# Berry-curvature screening of the nuclear Lorentz force

A nucleus of charge $Ze$ moving with velocity $\mathbf V$ in a uniform magnetic field $\mathbf B$ feels the Lorentz force $Ze\,\mathbf V\times\mathbf B$. If it carries $N$ electrons, their state changes as it moves, and the Berry curvature of that state adds a second velocity-dependent force. This page shows that the second force is $-Ne\,\mathbf V\times\mathbf B$, so that the atom responds with its net charge.

Route 1 constructs the translated wavefunction and takes the force from a Lagrangian. Route 2 solves the time-dependent Schrödinger equation for slow motion and evaluates the force with an operator sum rule.

## Setting and conventions

We use SI units with $e>0$. The electrons, labelled $a=1,\dots,N$, are nonrelativistic and have charge $-e$ and mass $m$. The nuclei, labelled $I,J$, are classical point particles with charges $Z_Ie$, masses $M_I$, positions $\mathbf R_I$ and velocities $\mathbf V_I$. Their total charge number is $Z=\sum_I Z_I$. The field $\mathbf B=\nabla\times\mathbf A$ is external, uniform and static.

Cartesian indices are $i,j,k,l$, with $\epsilon_{xyz}=+1$, and $\mathrm i$ is the imaginary unit. The composite indices $\mu=(I,i)$ and $\nu=(J,j)$ label nuclear coordinates, with $\partial_\mu=\partial/\partial R_{Ii}$. Repeated Cartesian and composite indices are summed.

At a nuclear configuration $R$ the electronic Hamiltonian is

$$H(R)=\sum_a\frac{\boldsymbol\pi_a^2}{2m}+U(r,R),\qquad \boldsymbol\pi_a=\mathbf p_a+e\mathbf A(\mathbf r_a).\tag{1}$$

The spin Zeeman term is a constant at fixed spin projection along $\mathbf B$, so we fix that projection and drop the constant. The potential $U$ contains all Coulomb energies, including the repulsion between nuclei. It is unchanged when all particles are shifted together:

$$\sum_a\frac{\partial U}{\partial r_{ai}}+\sum_I\frac{\partial U}{\partial R_{Ii}}=0.\tag{2}$$

Let $\psi(R)$ be a normalised, nondegenerate bound eigenstate of $H(R)$ with energy $E(R)$, depending smoothly on $R$. Its Berry connection and Berry curvature are defined by

$$\mathcal A_\mu=\mathrm i\langle\psi|\partial_\mu\psi\rangle,\qquad \Omega_{\mu\nu}=\partial_\mu\mathcal A_\nu-\partial_\nu\mathcal A_\mu=-2\,\mathrm{Im}\langle\partial_\mu\psi|\partial_\nu\psi\rangle.\tag{3}$$

Multiplying $\psi$ by a phase $\exp[\mathrm i\chi(R)]$ changes $\mathcal A_\mu$ by $-\partial_\mu\chi$ and leaves $\Omega_{\mu\nu}$ unchanged. For each pair of nuclei $I,J$, the curvature is a $3\times3$ block. We write the sum of all blocks as

$$\bar\Omega_{ij}=\sum_{I,J}\Omega_{Ii,Jj}.$$

An atom has a single block, so for it $\bar\Omega_{ij}=\Omega_{ij}$.

## The result

The summed curvature is fixed by the number of electrons and the field:

$$\boxed{\hbar\bar\Omega_{ij}=-Ne\,\epsilon_{ijk}B_k}\tag{4}$$

When all nuclei move with a common velocity $\mathbf V$ and the electrons follow adiabatically, the total force on the nuclei, to first order in the velocity, is

$$\boxed{\mathbf F=(Z-N)\,e\,\mathbf V\times\mathbf B}\tag{5}$$

## Route 1: the magnetic-translation phase

### Step 1. Translate the state

Choose the symmetric gauge $\mathbf A(\mathbf r)=\tfrac12\mathbf B\times\mathbf r$. This potential is linear in $\mathbf r$, and the cyclic property of the triple product gives

$$\mathbf A(\mathbf r)-\mathbf A(\mathbf s)=\mathbf A(\mathbf r-\mathbf s),\qquad \mathbf A(\mathbf s)\cdot\mathbf r=-\mathbf s\cdot\mathbf A(\mathbf r).$$

Let $\varphi(r)$ be the eigenstate at some reference configuration, and displace every nucleus by the same vector $\mathbf s$. We write $\varphi(r-s)$ for the function with every electron coordinate $\mathbf r_a$ replaced by $\mathbf r_a-\mathbf s$.

By (2), the potential moves along with the nuclei. The vector potential stays where it is, so the kinetic term differs from its shifted form by the constant vector $\mathbf A(\mathbf s)$. A phase linear in the electron coordinates removes this constant. Define

$$\psi_{\mathbf s}(r)=\exp(-\mathrm i\theta)\,\varphi(r-s),\qquad \theta=\frac e\hbar\sum_a\mathbf A(\mathbf s)\cdot\mathbf r_a.\tag{6}$$

Acting on the phase factor, $\mathbf p_a=-\mathrm i\hbar\nabla_a$ produces $-e\mathbf A(\mathbf s)$. Hence

$$\big[\mathbf p_a+e\mathbf A(\mathbf r_a)\big]\psi_{\mathbf s}=\exp(-\mathrm i\theta)\,\big[\mathbf p_a+e\mathbf A(\mathbf r_a-\mathbf s)\big]\varphi(r-s).$$

Apply this identity twice and add the potential. The displaced Hamiltonian then acts on $\psi_{\mathbf s}$ as the reference Hamiltonian acts on $\varphi$, with shifted arguments and the phase factor in front. So $\psi_{\mathbf s}$ is the eigenstate of the displaced system, and its energy does not depend on $\mathbf s$:

$$\sum_I\frac{\partial E}{\partial R_{Ii}}=0.\tag{7}$$

The factor $\exp(-\mathrm i\theta)$ is the magnetic-translation phase.

### Step 2. Differentiate with respect to the displacement

Rewrite the phase as $\theta=-(e/\hbar)\,\mathbf s\cdot\sum_a\mathbf A(\mathbf r_a)$. On $\varphi(r-s)$, a derivative with respect to $\mathbf s$ equals minus the sum of the derivatives with respect to the $\mathbf r_a$. The two contributions combine to

$$\mathrm i\hbar\frac{\partial\psi_{\mathbf s}}{\partial s_i}=\exp(-\mathrm i\theta)\sum_a\big[p_{ai}-eA_i(\mathbf r_a)\big]\varphi(r-s).$$

Take the scalar product with $\psi_{\mathbf s}$. The phase factors cancel. Now change the integration variables to $\mathbf r_a'=\mathbf r_a-\mathbf s$, so that $\mathbf A(\mathbf r_a)=\mathbf A(\mathbf r_a')+\mathbf A(\mathbf s)$. Because $\varphi$ is normalised, each electron contributes one term $-e\mathbf A(\mathbf s)$. The connection for rigid displacements, $\bar{\mathcal A}_i=\mathrm i\langle\psi_{\mathbf s}|\partial\psi_{\mathbf s}/\partial s_i\rangle$, is therefore

$$\hbar\bar{\mathcal A}_i(\mathbf s)=-NeA_i(\mathbf s)+C_i,\qquad C_i=\Big\langle\varphi\Big|\sum_a\big[p_{ai}-eA_i(\mathbf r_a)\big]\Big|\varphi\Big\rangle.\tag{8}$$

All details of the electronic state sit in the vector $\mathbf C$, which is independent of $\mathbf s$.

### Step 3. Take the curl

The constant drops out of the curl, and $\partial A_j/\partial s_i-\partial A_i/\partial s_j=\epsilon_{ijk}B_k$. Thus

$$\hbar\left(\frac{\partial\bar{\mathcal A}_j}{\partial s_i}-\frac{\partial\bar{\mathcal A}_i}{\partial s_j}\right)=-Ne\,\epsilon_{ijk}B_k.$$

The bracket equals $-2\,\mathrm{Im}\langle\partial\psi_{\mathbf s}/\partial s_i|\partial\psi_{\mathbf s}/\partial s_j\rangle$, which is independent of the phase convention. By the chain rule, $\partial/\partial s_i=\sum_I\partial/\partial R_{Ii}$. Inserting this in both the bra and the ket produces the double sum over nuclei, so the bracket is $\bar\Omega_{ij}$. This proves (4) for atoms and molecules alike.

### Step 4. Obtain the force from the action

Classical nuclei coupled to a quantum electronic state $\Psi$ have the Lagrangian

$$L=\sum_I\Big[\tfrac12M_I\mathbf V_I^2+Z_Ie\,\mathbf A(\mathbf R_I)\cdot\mathbf V_I\Big]+\Big\langle\Psi\Big|\,\mathrm i\hbar\frac{d}{dt}-H\,\Big|\Psi\Big\rangle.$$

We impose adiabatic following by restricting $\Psi$ to $\psi(R(t))$. The last term becomes $\hbar\mathcal A_\nu V_\nu-E$.

A term $g_\nu(R)V_\nu$ in a Lagrangian contributes to the Euler–Lagrange equation the force

$$\partial_\mu(g_\nu V_\nu)-\frac{dg_\mu}{dt}=(\partial_\mu g_\nu-\partial_\nu g_\mu)V_\nu.$$

Applying this to the magnetic term and to the Berry term gives the force on nucleus $I$:

$$F_{Ii}=Z_Ie\,(\mathbf V_I\times\mathbf B)_i-\partial_\mu E+\hbar\Omega_{\mu\nu}V_\nu.\tag{9}$$

Set every $\mathbf V_I=\mathbf V$ and sum over $I$. The energy gradient disappears by (7). By (4), the curvature term becomes $\hbar\bar\Omega_{ij}V_j=-Ne\,(\mathbf V\times\mathbf B)_i$. Adding the nuclear Lorentz forces gives (5).

## Route 2: slow driving and a sum rule

This route starts again from (1) and (2) and leaves the gauge of $\mathbf A$ unspecified. Write $|0\rangle$ for $\psi$ and $|n\rangle$ for the other eigenstates of $H(R)$, with energy differences $\Delta_n=E_n-E$. We take these differences to be bounded away from zero. Sums over $n$ include integrals over the continuum.

### Step 1. Find the state to first order in the velocities

Let the nuclei follow a prescribed slow path $R(\lambda t)$, and count powers of the rate $\lambda$. Choose the phase of $\psi$ along the path so that $\langle\psi|\dot\psi\rangle=0$. The solution that follows this level has the form

$$|\Psi\rangle=\exp\Big(-\frac{\mathrm i}{\hbar}\int^t E\,dt'\Big)\Big(|0\rangle+\sum_{n\ne0}c_n|n\rangle\Big),$$

where the $c_n$ are of first order in $\lambda$. Insert it in $\mathrm i\hbar\dot\Psi=H\Psi$ and project on $\langle n|$. The terms containing $\dot c_n$, or a coefficient multiplied by the time derivative of an eigenstate, are of second order. The first-order terms give

$$\Delta_nc_n=\mathrm i\hbar\,V_\nu\langle n|\partial_\nu\psi\rangle.$$

Differentiating $H\psi=E\psi$ and projecting on $\langle n|$ gives the matrix element, and with it the coefficient:

$$\langle n|\partial_\nu\psi\rangle=-\frac{\langle n|\partial_\nu H|0\rangle}{\Delta_n},\qquad c_n=-\mathrm i\hbar\,V_\nu\frac{\langle n|\partial_\nu H|0\rangle}{\Delta_n^2}.\tag{10}$$

### Step 2. Compute the Coulomb force in that state

The operator for the Coulomb force on a nucleus is $-\partial_\mu U=-\partial_\mu H$. The Hellmann–Feynman theorem gives $\langle0|\partial_\mu H|0\rangle=\partial_\mu E$, so to first order

$$-\langle\Psi|\partial_\mu H|\Psi\rangle=-\partial_\mu E-2\,\mathrm{Re}\sum_{n\ne0}c_n\langle0|\partial_\mu H|n\rangle=-\partial_\mu E-2\hbar\,(\mathrm{Im}\,S_{\mu\nu})V_\nu,$$

where

$$S_{\mu\nu}=\sum_{n\ne0}\frac{\langle0|\partial_\mu H|n\rangle\langle n|\partial_\nu H|0\rangle}{\Delta_n^2}.\tag{11}$$

By (10), $S_{\mu\nu}=\sum_{n\ne0}\langle\partial_\mu\psi|n\rangle\langle n|\partial_\nu\psi\rangle$. The missing term $n=0$ is a product of two imaginary numbers and is therefore real. Completeness and definition (3) then give

$$\Omega_{\mu\nu}=-2\,\mathrm{Im}\,S_{\mu\nu}.$$

Adding the Lorentz force on the nucleus reproduces (9), this time without a Lagrangian. It also identifies the curvature force as the Coulomb pull of the electron cloud after the motion has distorted it.

### Step 3. Write the total force as a commutator

Define $D_i=\sum_I\partial/\partial R_{Ii}$. Equation (2) says that $D_iH=-\sum_a\partial U/\partial r_{ai}$, which is the total Coulomb force on the electrons. For each electron,

$$[r_i,\pi_j]=\mathrm i\hbar\,\delta_{ij},\qquad[\pi_i,\pi_j]=-\mathrm i\hbar e\,\epsilon_{ijk}B_k.$$

With $\mathbf X=\sum_a\mathbf r_a$ and $\boldsymbol\Pi=\sum_a\boldsymbol\pi_a$, these relations give the Heisenberg equations

$$\frac{\mathrm i}{\hbar}[H,X_i]=\frac{\Pi_i}{m},\qquad\frac{\mathrm i}{\hbar}[H,\Pi_i]=D_iH-\frac em(\boldsymbol\Pi\times\mathbf B)_i.$$

Since $\mathbf B$ is uniform, the first equation turns the magnetic term of the second into a commutator as well. Therefore

$$D_iH=\frac{\mathrm i}{\hbar}[H,K_i],\qquad\mathbf K=\boldsymbol\Pi+e\,\mathbf X\times\mathbf B.\tag{12}$$

The operator $\mathbf K$ is the electronic pseudomomentum. The diagonal element of (12) gives $D_iE=0$. The off-diagonal elements are

$$\langle n|D_iH|0\rangle=\frac{\mathrm i}{\hbar}\Delta_n\langle n|K_i|0\rangle,\qquad\langle0|D_iH|n\rangle=-\frac{\mathrm i}{\hbar}\Delta_n\langle0|K_i|n\rangle.$$

### Step 4. Close the sum

Sum (11) over $I$ and $J$ and insert these elements. The energy denominators cancel, and completeness leaves expectation values in the state $|0\rangle$:

$$\sum_{I,J}S_{Ii,Jj}=\frac1{\hbar^2}\sum_{n\ne0}\langle0|K_i|n\rangle\langle n|K_j|0\rangle=\frac{\langle K_iK_j\rangle-\langle K_i\rangle\langle K_j\rangle}{\hbar^2}.$$

The $K_i$ are Hermitian, so the product of the means is real and $\mathrm{Im}\langle K_iK_j\rangle=\langle[K_i,K_j]\rangle/2\mathrm i$. Hence

$$\bar\Omega_{ij}=\frac{\mathrm i}{\hbar^2}\big\langle[K_i,K_j]\big\rangle.\tag{13}$$

Operators of different electrons commute. Each electron contributes three terms to the commutator:

$$[\pi_i,\pi_j]+e\,[\pi_i,(\mathbf r\times\mathbf B)_j]+e\,[(\mathbf r\times\mathbf B)_i,\pi_j]=(-1+1+1)\,\mathrm i\hbar e\,\epsilon_{ijk}B_k.$$

For $N$ electrons,

$$[K_i,K_j]=\mathrm i\hbar Ne\,\epsilon_{ijk}B_k.\tag{14}$$

The right side is a number, so its expectation value is the same in every normalised state. Inserting it in (13) gives (4). Summing the forces of Step 2 at a common velocity, using $D_iE=0$ and adding the nuclear Lorentz forces, gives (5).

### A model in which the sum can be done term by term

Tie one electron to the nuclei by springs, $U=\tfrac12\sum_I\kappa_I|\mathbf r-\mathbf R_I|^2$, with assumed positive constants $\kappa_I$. This model potential obeys (2). Define

$$m\omega_0^2=\sum_I\kappa_I,\qquad w_I=\frac{\kappa_I}{m\omega_0^2},\qquad\omega_c=\frac{eB}{m},\qquad\bar\omega=\sqrt{\omega_0^2+\tfrac14\omega_c^2}.$$

Put $\mathbf B$ along $z$ and use the symmetric gauge about the minimum of the well. The motion in the $xy$ plane is that of an isotropic oscillator of frequency $\bar\omega$ with the extra term $\tfrac12\omega_cL_z$.

The coordinates $x$ and $y$ connect the ground state to two states $|\pm\rangle$ with $L_z=\pm\hbar$. Their excitation energies are $\hbar\omega_\pm$, where $\omega_\pm=\bar\omega\pm\tfrac12\omega_c$, and $\langle0|x|\pm\rangle\langle\pm|y|0\rangle=\mp\mathrm i\hbar/(4m\bar\omega)$. Since $\partial H/\partial R_{Ix}=-\kappa_I(x-R_{Ix})$, and likewise for $y$, the sum (11) has two terms:

$$\Omega_{Ix,Jy}=-\frac{\kappa_I\kappa_J}{2\hbar m\bar\omega}\left(\frac1{\omega_-^2}-\frac1{\omega_+^2}\right)=-w_Iw_J\,\frac{eB}{\hbar}.$$

The last step uses $\omega_+\omega_-=\omega_0^2$ and $\omega_+^2-\omega_-^2=2\bar\omega\omega_c$.

The individual blocks depend on the springs, but $\sum_Iw_I=1$, so their sum obeys (4). With two equal springs, each of the four blocks carries a quarter of the total. The blocks with $I\ne J$ then supply half of the screening.

The straight line $\bar\Omega_{xy}=-eB/\hbar$ in the plot is the sum of two terms that are each nonlinear in the field. They are the contributions of the states $|\pm\rangle$, summed over all blocks and drawn in units of $m\omega_0/\hbar$ against $\omega_c/\omega_0$ at fixed $\omega_0$. At zero field they equal $\pm\tfrac12$ and cancel; as the field grows, the term of the upper mode fades and the lower mode carries nearly all of the curvature.

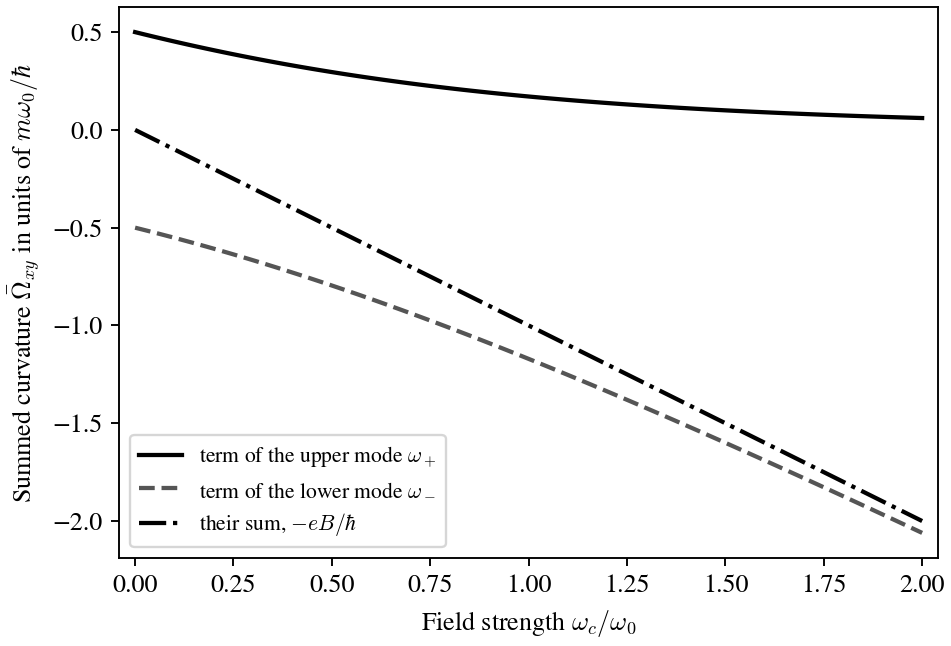

## Hydrogen crossing a field

Take $Z=N=1$, a field of 10 T along $+z$ and a speed of 1000 m/s along $+x$. Then $\mathbf V\times\mathbf B=-VB\,\hat{\mathbf y}$, and (4) and (9) give the following values.

| Quantity | Expression | Value |
|---|---|---|
| Curvature $\Omega_{xy}$ | $-eB/\hbar$ | −0.0152 nm⁻² |
| Lorentz force on the proton, $y$ component | $-eVB$ | −1.60 × 10⁻¹⁵ N |
| Curvature force, $y$ component | $\hbar\Omega_{yx}V$ | 1.60 × 10⁻¹⁵ N |
| Net force | $-(Z-N)eVB$ | 0 |

By Step 2 of Route 2, the distorted cloud produces at the proton an electric field $-\mathbf V\times\mathbf B$, of magnitude 10000 V/m.

The cancellation also appears in the phases. Carry the atom counterclockwise, as seen from $+z$, around a circle of radius 10 nm in the $xy$ plane, enclosing a flux $\Phi$. Equation (8) gives the Berry phase $\oint\bar{\mathcal A}_i\,ds_i=-e\Phi/\hbar$, which is −4.77 rad. The magnetic term of the proton's action contributes the opposite phase, $+e\Phi/\hbar$.

To isolate the role of the phase in (6), take as a trial $\varphi$ the zero-field 1s orbital $f=\exp(-r/a_0)/\sqrt{\pi a_0^3}$, where $a_0$ is the Bohr radius. At $\mathbf s=0$,

$$\frac{\partial\psi_{\mathbf s}}{\partial s_x}=-\frac{\partial f}{\partial x}-\frac{\mathrm ieB}{2\hbar}\,yf,\qquad\frac{\partial\psi_{\mathbf s}}{\partial s_y}=-\frac{\partial f}{\partial y}+\frac{\mathrm ieB}{2\hbar}\,xf.$$

Definition (3) gives

$$\Omega_{xy}=\frac{eB}{2\hbar}\int\Big(x\frac{\partial}{\partial x}+y\frac{\partial}{\partial y}\Big)f^2\,d^3r=-\frac{eB}{\hbar},$$

because each of the two terms integrates by parts to $-1$. If the phase is left out, the shifted orbital is real and its curvature vanishes. The velocity-dependent force in (9) is then the unscreened one, which by itself would bend the neutral atom onto a circle of radius $m_pV/(eB)$, or 1.04 × 10⁻⁶ m, with $m_p$ the proton mass.

## What each route assumes

**Shared premises.** Both routes use classical nuclei, the nonrelativistic Hamiltonian (1), a uniform static field and a potential with the translation invariance (2). All $N$ electrons are bound and travel with the nuclei. Neither route expands in $B$ or uses the Coulomb form of $U$. For a molecule, both determine the sum of the blocks, and (5) is the total force when the nuclei share one velocity.

**Route 1.**

- Adiabatic following is a premise, imposed by restricting the state in the Lagrangian.
- The curvature calculation needs a normalised $\varphi$ with finite mean position and momentum. Excited states and energy gaps do not enter it.
- The eigenvalue equation serves to identify $\psi_{\mathbf s}$ as an eigenstate. Any trial function translated according to (6) also satisfies (8) and has a mean energy independent of $\mathbf s$, so it gives (4) and (5).
- The symmetric gauge is a convenience. A static change of gauge multiplies $\psi$ by a phase independent of $R$, which leaves (3) unchanged, and adds a total time derivative to $L$.

**Route 2.**

- The state is an eigenstate separated from the rest of the spectrum by a gap, and the motion is slow enough for an expansion to first order in $\lambda$. Terms containing accelerations or products of velocities are of second order and are dropped.
- The state decays fast enough that $K_i\psi$ is normalisable and the commutators can be evaluated without surface terms.
- The eigenstates form a complete set. A commutator of finite matrices has zero trace, so (14) cannot hold as a matrix identity in a finite basis when $NB\ne0$.
- No gauge and no explicit wavefunction are required.

**The link between them.** In the symmetric gauge, $\mathbf K=\sum_a[\mathbf p_a-e\mathbf A(\mathbf r_a)]$, so the constant $\mathbf C$ in (8) is the mean pseudomomentum of $\varphi$. The operators $\mathbf s\cdot\mathbf p_a$ and $\mathbf s\cdot\mathbf A(\mathbf r_a)$ commute because $\mathbf s\cdot\mathbf A(\mathbf s)=0$. Equation (6) can therefore be written as $\psi_{\mathbf s}=\exp(-\mathrm i\,\mathbf s\cdot\mathbf K/\hbar)\,\varphi$. Route 1 obtains the curvature from the finite magnetic translations, and Route 2 obtains it from the commutator of their generators.